QUESTION

Why does a cubic phonon vertex with one acoustic leg go as √q, and which strain derivative sets its size?

I have a periodic chain with two atoms per cell, with the masses of Ga and N. Let Φ₃ be the third derivatives of its energy with respect to the atomic displacements, at fixed nuclei and with the electrons in their ground state. I would like to see three things proved:

(1) Φ₃(q₁,q₂,q₃) vanishes unless q₁+q₂+q₃ is a reciprocal lattice vector G.
(2) The sum of Φ₃ over one of its atoms is zero.
(3) The vertex V₃ with one long-wave acoustic leg goes as q/√ω_q, hence as √q, with a coefficient given by the strain derivative of the dynamical matrix.

In (3), do the two atoms of the cell relax under the strain, or do they just scale with the cell?

ANSWER

They relax. Here are two derivations, one from the symmetries of the energy and one from bond lengths.

CONVENTIONS

The ring has N cells of length a. Atom κ = 1, 2 of cell l has mass m_κ and displacement u_lκ along the chain, and M = m₁+m₂. Φ₂ and Φ₃ are the second and third derivatives of the energy E at equilibrium. Phases count cells, not atomic positions:

u_lκ = Σ_qj √(ħ/(2Nω_qj)) U_κj(q) exp(iqla) A_qj,  A_qj = b_qj + b†_−qj

Here U_κj = e_κj/√m_κ, with e_j a normalised eigenvector of

D_κκ'(q) = (m_κ m_κ')^(−1/2) Σ_h Φ₂(0κ, hκ') exp(iqha).

I choose U(−q) = U(q)* and, for the long-wave acoustic leg, U₁ real and positive. The vertex is defined by E₃ = (1/6) Σ V₃ A A A, summed over all three legs. The strain ε changes a to (1+ε)a, and derivatives of D(k) are taken at fixed ka.

The claim to prove, for legs (q, acoustic), (k, j) and (−k−q, j') as q → 0, is

V₃ → iq (ħ/2)^(3/2) (N M ω_q ω_kj ω_kj')^(−1/2) ⟨j'|∂D(k)/∂ε|j⟩   (*)

where ⟨j'|X|j⟩ = Σ e*_κ'j' X_κ'κ e_κj at wave vector k. Since ω_q = c|q|, the right side is proportional to √|q| whenever the matrix element is nonzero.

ROUTE 1: SYMMETRIES OF THE ENERGY

Step 1, selection rule. Define

Φ₃(q₁,q₂,q₃) = Σ_l₁l₂l₃ Φ₃(l₁κ₁, l₂κ₂, l₃κ₃) exp[ia(q₁l₁+q₂l₂+q₃l₃)].

Raising all three cell labels by one leaves the real-space Φ₃ unchanged and merely reorders the sum. Hence

Φ₃(q₁,q₂,q₃) = exp[ia(q₁+q₂+q₃)] Φ₃(q₁,q₂,q₃).

Either the exponential is 1, so that q₁+q₂+q₃ = G, or Φ₃ is zero.

Step 2, sum rule. A rigid shift of every atom by t leaves E unchanged in any configuration, so it also leaves every second derivative of E unchanged. The derivative with respect to t at t = 0 gives

Σ_l₁κ₁ Φ₃(l₁κ₁, l₂κ₂, l₃κ₃) = 0.

Φ₃ is symmetric in its three atoms, so the sum may run over any one of them. The same argument applied to the forces gives Σ_l'κ' Φ₂(lκ, l'κ') = 0.

Step 3, the acoustic leg. At q = 0 the acoustic mode is a rigid shift, so U₁ = U₂ = 1/√M. To first order write

U_κ(q) = M^(−1/2) (1 + iq y_κ).

The phase choice makes y_κ real and y₁ = 0. Because ω_q² is of order q², the equation of motion at order q reads

Σ_l'κ' Φ₂(lκ, l'κ') [(l'−l)a + y_κ'] = 0.

This is the condition of zero force for the displacements ε(la + y_κ). Those displacements describe a uniform strain with a relaxed basis. The acoustic wave therefore carries the internal relaxation with it.

Step 4, the vertex. Put this leg, apart from its factor M^(−1/2), into Φ₃ and take out the phase of cell l₃:

Σ_l₁κ₁ Φ₃ exp(iql₁a)(1 + iq y_κ₁)
= exp(iql₃a) { Σ Φ₃ + iq Σ Φ₃ [(l₁−l₃)a + y_κ₁] + O(q²) }.

The first sum vanishes by Step 2. In the second, the term with l₃a vanishes for the same reason, and what remains is the response of Φ₂ to the displacements ε(l₁a + y_κ₁). The result is

iq exp(iql₃a) ∂Φ₂(l₂κ₂, l₃κ₃)/∂ε.

The factor exp(iql₃a) cancels the extra phase of the leg −k−q. The sums over l₂ and l₃ then give N √(m_κ₂ m_κ₃) ∂D_κ₃κ₂(k)/∂ε. With the prefactor (ħ/2N)^(3/2) (M ω_q ω_kj ω_kj')^(−1/2), which includes the factor M^(−1/2) of the acoustic leg, this is (*).

Step 2 also shows what an error in the sum rule does. If computed constants leave a nonzero remainder in the contracted vertex at q = 0, that part of V₃ goes as 1/√ω_q and diverges as q → 0.

ROUTE 2: BOND LENGTHS

Now take an explicit chain with alternating bonds b = 1, 2. Their elongations are

s₁ = u_l2 − u_l1,  s₂ = u_l+1,1 − u_l2,

and each bond has energy K_b s_b²/2 + g_b s_b³/6.

Step 1, selection and sum rules. A mode stretches the bonds by the amplitudes

S₁ = U₂ − U₁,  S₂ = exp(iqa)U₁ − U₂.

Insert the modes into the cubic energy. The sum over cells is a geometric sum of exp[i(q₁+q₂+q₃)la]. It equals N if q₁+q₂+q₃ = G and 0 otherwise. For allowed legs

V₃ = (ħ/2)^(3/2) (N ω₁ω₂ω₃)^(−1/2) Σ_b g_b S_b(1) S_b(2) S_b(3).

A rigid shift has S₁ = S₂ = 0, so the sum of Φ₃ over one atom is zero.

Step 2, the acoustic leg. The equations of motion are

m₁ω²U₁ = (K₁+K₂)U₁ − [K₁+K₂exp(−iqa)]U₂
m₂ω²U₂ = (K₁+K₂)U₂ − [K₁+K₂exp(iqa)]U₁

and their determinant gives

m₁m₂ω⁴ − (K₁+K₂)Mω² + 4K₁K₂ sin²(qa/2) = 0.

The lower root has ω_q = c|q| at small q, with c = a√[K₁K₂/((K₁+K₂)M)]. The second equation of motion is K₁S₁ − K₂S₂ = m₂ω²U₂, which is of order q². The definitions also give S₁+S₂ = [exp(iqa)−1]U₁. To first order, therefore,

S₁ = iqa K₂/[(K₁+K₂)√M],  S₂ = iqa K₁/[(K₁+K₂)√M].

Step 3, the strained chain. Under a uniform strain the elongations add up to aε, and force balance demands K₁s₁ = K₂s₂. So

s₁ = aεK₂/(K₁+K₂),  s₂ = aεK₁/(K₁+K₂).

These are the acoustic amplitudes with iq/√M replaced by ε. The strain changes each stiffness from K_b to K_b + g_b s_b. Since ⟨j'|D(k)|j⟩ = Σ_b K_b S*_bj' S_bj, it follows that

⟨j'|∂D/∂ε|j⟩ = Σ_b g_b (s_b/ε) S*_bj' S_bj.

Comparison with V₃ from Step 1 gives (*) again.

NUMBERS FOR THE MODEL CHAIN

The masses are m₁ = 69.723 amu and m₂ = 14.007 amu. All other parameters are assumed:

a = 5 Å
K₁ = 4 eV/Å², K₂ = 8 eV/Å²
g₁ = −16 eV/Å³, g₂ = −36 eV/Å³

The results belong to this model, not to gallium nitride. The sound velocity is c = 8760 m/s.

Let both other legs be optical, with ka = 1.5. There ħω_k = 63.5 meV. For j = j' the matrix element in (*) is ∂ω_k²/∂ε = 2ω_k ∂ω_k/∂ε, so (*) becomes

|V₃| → ħ |∂ω_k/∂ε| √[ħ|q|/(2NMc)].

With a relaxed basis, ∂ln ω_k/∂ε = −4.65. If both bonds were instead stretched by aε/2, as for rigid scaling of bonds assumed equally long, the value would be −5.43. The relaxed value is the one that belongs in (*).

√N |V₃| from the full bond formula and from the limit:

qa = 0.16: full 1.09 meV, limit 1.10 meV
qa = 0.04: full 0.550 meV, limit 0.550 meV
qa = 0.01: full 0.275 meV, limit 0.275 meV

Each row divides q by 4, which halves the limit value.

The full bond formula is compared with the √q limit for a relaxed basis and with the same limit for bonds stretched equally, with both other legs optical, ka = 1.5 and the masses and bond constants above. Towards small qa the full vertex joins the relaxed line, while the line for equal stretching stays higher by a factor of 1.17.

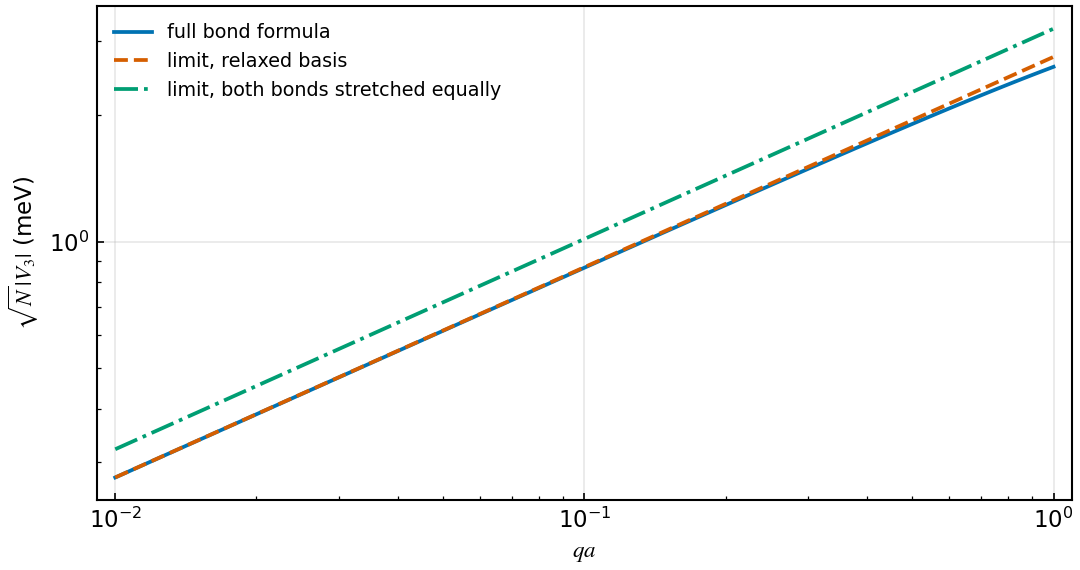

WHAT EACH ROUTE ASSUMES

Both routes assume motion along the chain, a stable equilibrium and a fixed k at which ω_kj and ω_kj' are nonzero. The acoustic leg alone goes to zero wave vector.

Route 1 assumes an energy that is smooth in the displacements and unchanged by lattice translations and rigid shifts. It also assumes force constants of finite range, which justifies the expansion in q, a nonzero sound velocity, a nonzero optical frequency at q = 0, and branches that are not degenerate at k. It does not assume pair forces, so many-body terms are included.

Route 2 assumes nearest-neighbour bonds with K₁, K₂ > 0 and energies expanded to third order. In return it derives the sound velocity and the internal relaxation explicitly. Its branches do not touch, because m₁ ≠ m₂ keeps the discriminant (K₁+K₂)²M² − 16m₁m₂K₁K₂ sin²(ka/2) positive.